Dear colleague,

A fixed dose of boron cannot be driven arbitrarily deep into n-type silicon. If the boron profile is Gaussian, the p-n junction moves inward, halts at the depth xj,max = √(2/(πe)) Q/NB, and then comes back to the surface. Here Q is the dose per unit area, NB is the donor concentration of the background, and e is the base of natural logarithms. I derive this below, together with two things you need when you write the recipe: how the depth depends on the drive-in time, and how many net acceptors remain in the p-type layer.

PREMISES

Let x ≥ 0 be the depth below the surface, t the drive-in time and N(x,t) the boron concentration. I assume the following.

(a) Everything depends on x and t alone, and the silicon fills the half-space x ≥ 0.
(b) Boron obeys Fick's law with a diffusivity D that may change with time, as the furnace temperature does, but does not depend on concentration or position.
(c) At t = 0 the whole dose Q lies in a sheet of zero thickness at x = 0.
(d) No boron crosses the surface during drive-in, so ∂N/∂x = 0 at x = 0 for t > 0, and the dose stays equal to Q.
(e) The donor concentration NB is uniform and stays so. Each boron atom counts as one acceptor, and the junction depth xj is the depth at which N = NB.

THE PROFILE

Temperature enters through the thermal budget

τ = ∫₀ᵗ D(t′) dt′,

which has the dimension of an area and equals Dt when D is constant. Since ∂N/∂t = D ∂N/∂τ, Fick's second law becomes

∂N/∂τ = ∂²N/∂x².   (1)

The problem is linear, so N is proportional to Q. Apart from x, the one length it contains is √τ, because the initial sheet has no thickness. Dimensional analysis therefore gives

N = (Q/√τ) f(ξ),   ξ = x/√τ.

Differentiation yields

∂N/∂τ = −(Q/(2τ^(3/2))) (f + ξf′) = −(Q/(2τ^(3/2))) (ξf)′,
∂²N/∂x² = (Q/τ^(3/2)) f″.

Equation (1) then reads (f′ + ξf/2)′ = 0, so f′ + ξf/2 is a constant. At ξ = 0 the closed surface requires f′ = 0, and the constant is zero. What remains is f′ = −ξf/2, with the solution f = A exp(−ξ²/4). The dose fixes A: the integral of f from 0 to ∞ is A√π, and it has to be 1. Hence

N(x,τ) = Ns exp(−x²/(4τ)),   Ns = Q/√(πτ).   (2)

The dose lying deeper than any fixed d > 0 is Q erfc(d/(2√τ)). It tends to zero as τ → 0, so premise (c) is met as well.

THE JUNCTION

At a given τ the concentration (2) falls steadily with depth, from Ns at the surface to zero. There is thus exactly one junction at positive depth if Ns > NB, and none if Ns ≤ NB. Setting N = NB and taking the logarithm gives

xj² = 4τ ln(Ns/NB).   (3)

Two tendencies compete here. A longer drive-in raises the factor 4τ, while it lowers the surface concentration and with it the logarithm. To see which one wins, express everything through the ratio ρ = Ns/NB. From (2),

τ = Q²/(π NB² ρ²),

and (3) becomes

xj² = (4Q²/(π NB²)) · (ln ρ)/ρ².   (4)

As the drive-in proceeds, ρ falls steadily from very large values towards 1. The derivative of the last factor is

d/dρ [(ln ρ)/ρ²] = (1 − 2 ln ρ)/ρ³.

It is negative for ρ > √e and positive for 1 < ρ < √e. While ρ falls towards √e, the junction therefore deepens; once ρ has passed √e, the junction retreats. The turning point is the global maximum, at

Ns/NB = √e = 1.65.

There (ln ρ)/ρ² = 1/(2e), and (4) gives the result:

xj,max = √(2/(πe)) Q/NB = 0.484 Q/NB.   (5)

At ρ = 1 equation (4) gives xj = 0: the junction has reached the surface and vanishes. For any larger budget Ns < NB, and the silicon is n-type at every depth.

WHY THE JUNCTION TURNS BACK

No boron is lost in the retreat, so it is worth seeing what drives it. Along the moving junction N keeps the value NB. Differentiating N(xj(τ),τ) = NB with respect to τ and using (1), we get

dxj/dτ = −(∂²N/∂x²)/(∂N/∂x), taken at x = xj.

For the Gaussian, ∂N/∂x = −xN/(2τ) and ∂²N/∂x² = N(x²/(4τ²) − 1/(2τ)). Hence

dxj/dτ = xj/(2τ) − 1/xj.   (6)

The velocity is zero when xj² = 2τ, which is the inflection point of the Gaussian. Deeper than this point the profile is curved upward and the local concentration rises with time; nearer the surface it is curved downward and the concentration falls. The junction advances as long as it lies in the rising part, and it turns back when the inflection point overtakes it. At the maximum, then,

τopt = xj,max²/2 = Q²/(πe NB²).   (7)

The length Q/NB also has a plain meaning. It is the thickness of background that holds as many donors per unit area as there are boron atoms in the dose. For any profile with N ≥ NB from the surface down to xj, the product NB xj cannot exceed the boron content of that layer, and so cannot exceed Q. This gives xj ≤ Q/NB whatever the shape of the profile. The Gaussian reaches the fraction of this bound given in (5), because part of its boron lies beyond the junction and its concentration inside the layer exceeds NB.

HOW CLOSELY THE BUDGET MUST BE MET

Measure the thermal budget in units of its optimum, b = τ/τopt. Since ρ varies as 1/√τ and equals √e at b = 1, we have ρ = √(e/b) and ln ρ = (1 − ln b)/2. Dividing (4) by its maximum value gives

(xj/xj,max)² = b(1 − ln b),   0 < b ≤ e.   (8)

The right-hand side has the derivative −ln b. It rises from 0 to 1 as b goes from 0 to 1, and falls back to 0 at b = e. With constant D, the junction therefore vanishes at e times the time of greatest depth. It also follows that every depth below the maximum is reached at two budgets, one on the way in and one on the way back.

The junction depth xj/xj,max from (8) is plotted against the thermal budget b, with the dose Q and the background NB held fixed. The curve climbs steeply at first, is flat around its maximum at b = 1, and falls ever more steeply as the junction returns to the surface at b = e.

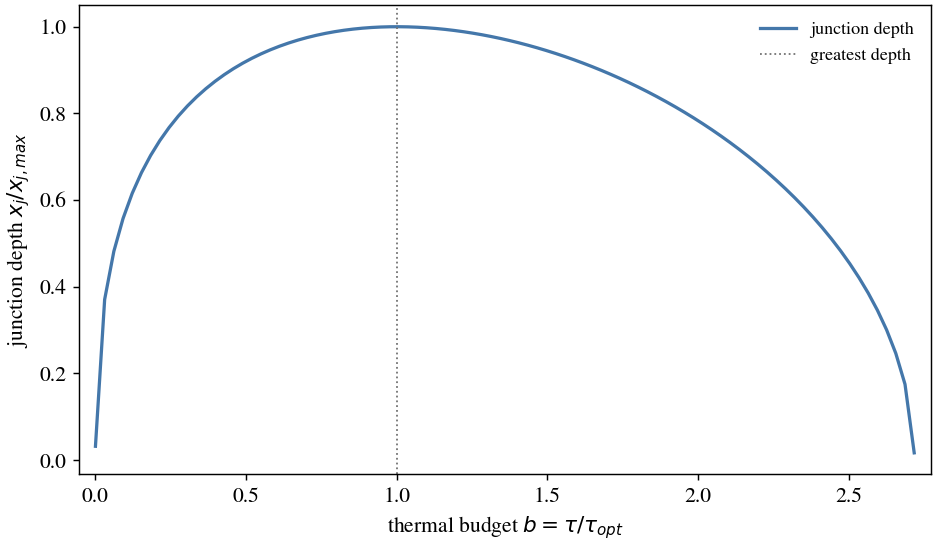

With b = 1 + δ, expansion of (8) to second order in δ gives

xj/xj,max ≈ 1 − δ²/4.

The first-order term is absent. At b = 11/10, for instance, equation (8) puts the junction short of its maximum by 0.24 percent.

The dose is less forgiving. At fixed τ, equation (3) gives 2xj dxj = 4τ dQ/Q, or

dxj/xj = (2τ/xj²) dQ/Q.

At the maximum the factor 2τ/xj² is 1, so a small relative error in the dose passes in full into the depth. Because Q and NB enter (3) through their ratio, a small relative error in the background does the same with the opposite sign.

WHAT THE DEPTH COSTS

In an edge termination the layer serves through its acceptor charge, so you will want the net acceptor dose between surface and junction,

Qnet = ∫₀^xj (N − NB) dx = Q erf(y) − NB xj,   y = xj/(2√τ).

From (3), y = √(ln ρ), so ρ = exp(y²). From (4), NB xj/Q = (2/√π) y exp(−y²). Therefore

Qnet/Q = erf(y) − (2/√π) y exp(−y²).   (9)

The derivative of (9) with respect to y is (4/√π) y² exp(−y²), which is positive for y > 0. During drive-in ρ falls and y falls with it, so the net dose decreases all the way, also while the junction is still moving inward. At greatest depth y = 1/√2, and (9) gives

Qnet/Q = erf(1/√2) − √(2/(πe)) = 0.199.

The rest of the dose is accounted for in two parts: a fraction 0.317 of Q lies beyond the junction, and a fraction 0.484 compensates donors inside the layer.

Equations (8) and (9), with y² = (1 − ln b)/2, give this summary:

b = 1/4:  Ns/NB = 3.30,  xj/xj,max = 0.772,  Qnet/Q = 0.504
b = 1/2:  Ns/NB = 2.33,  xj/xj,max = 0.920,  Qnet/Q = 0.362
b = 1:  Ns/NB = 1.65,  xj/xj,max = 1,  Qnet/Q = 0.199
b = 2:  Ns/NB = 1.17,  xj/xj,max = 0.783,  Qnet/Q = 0.0413

Compare the second line with the third. Stopping at half the optimum budget gives up 8.0 percent of the greatest depth and multiplies the net acceptor dose by 1.82.

For planning, (5) can be read backwards. A junction at depth d requires at least the dose

Qmin = √(πe/2) NB d = 2.07 NB d.

With exactly this dose you reach d at the turning point. With a larger dose you have two budgets to choose from, and by (9) the smaller one leaves more net acceptors in the layer.

YOUR EDGE TERMINATION

Take a boron dose Q = 10¹² cm⁻² in silicon with NB = 10¹⁵ cm⁻³ donors. For the conversion of budget into time I use an assumed constant diffusivity D = 10⁻¹² cm²/s, so the times below belong to this model. The depths and concentrations at the maximum do not depend on D.

The length Q/NB is 10 µm, and (5) gives the greatest junction depth

xj,max = 4.84 µm.

The surface concentration at that moment is √e NB = 1.65 × 10¹⁵ cm⁻³. The budget (7) is τopt = 1.17 × 10⁻⁷ cm², which takes 32.5 hours at the assumed D. If the wafer stays in the furnace, the junction retreats and vanishes after 88.4 hours.

Suppose now that the design asks for a junction at 4.0 µm. The required minimum dose is 8.27 × 10¹¹ cm⁻², which is less than Q, so the target can be met. Equation (8) has the two solutions b = 0.319 and b = 1.90, or drive-in times of 10.4 and 61.7 hours. Both put the junction at the same depth. The shorter drive-in leaves a net acceptor dose of 4.57 × 10¹¹ cm⁻² in the layer, the longer one 5.17 × 10¹⁰ cm⁻². A measurement of junction depth alone would not tell these two wafers apart, whereas their net acceptor doses differ by a factor of 8.84. For this target, choose the shorter time.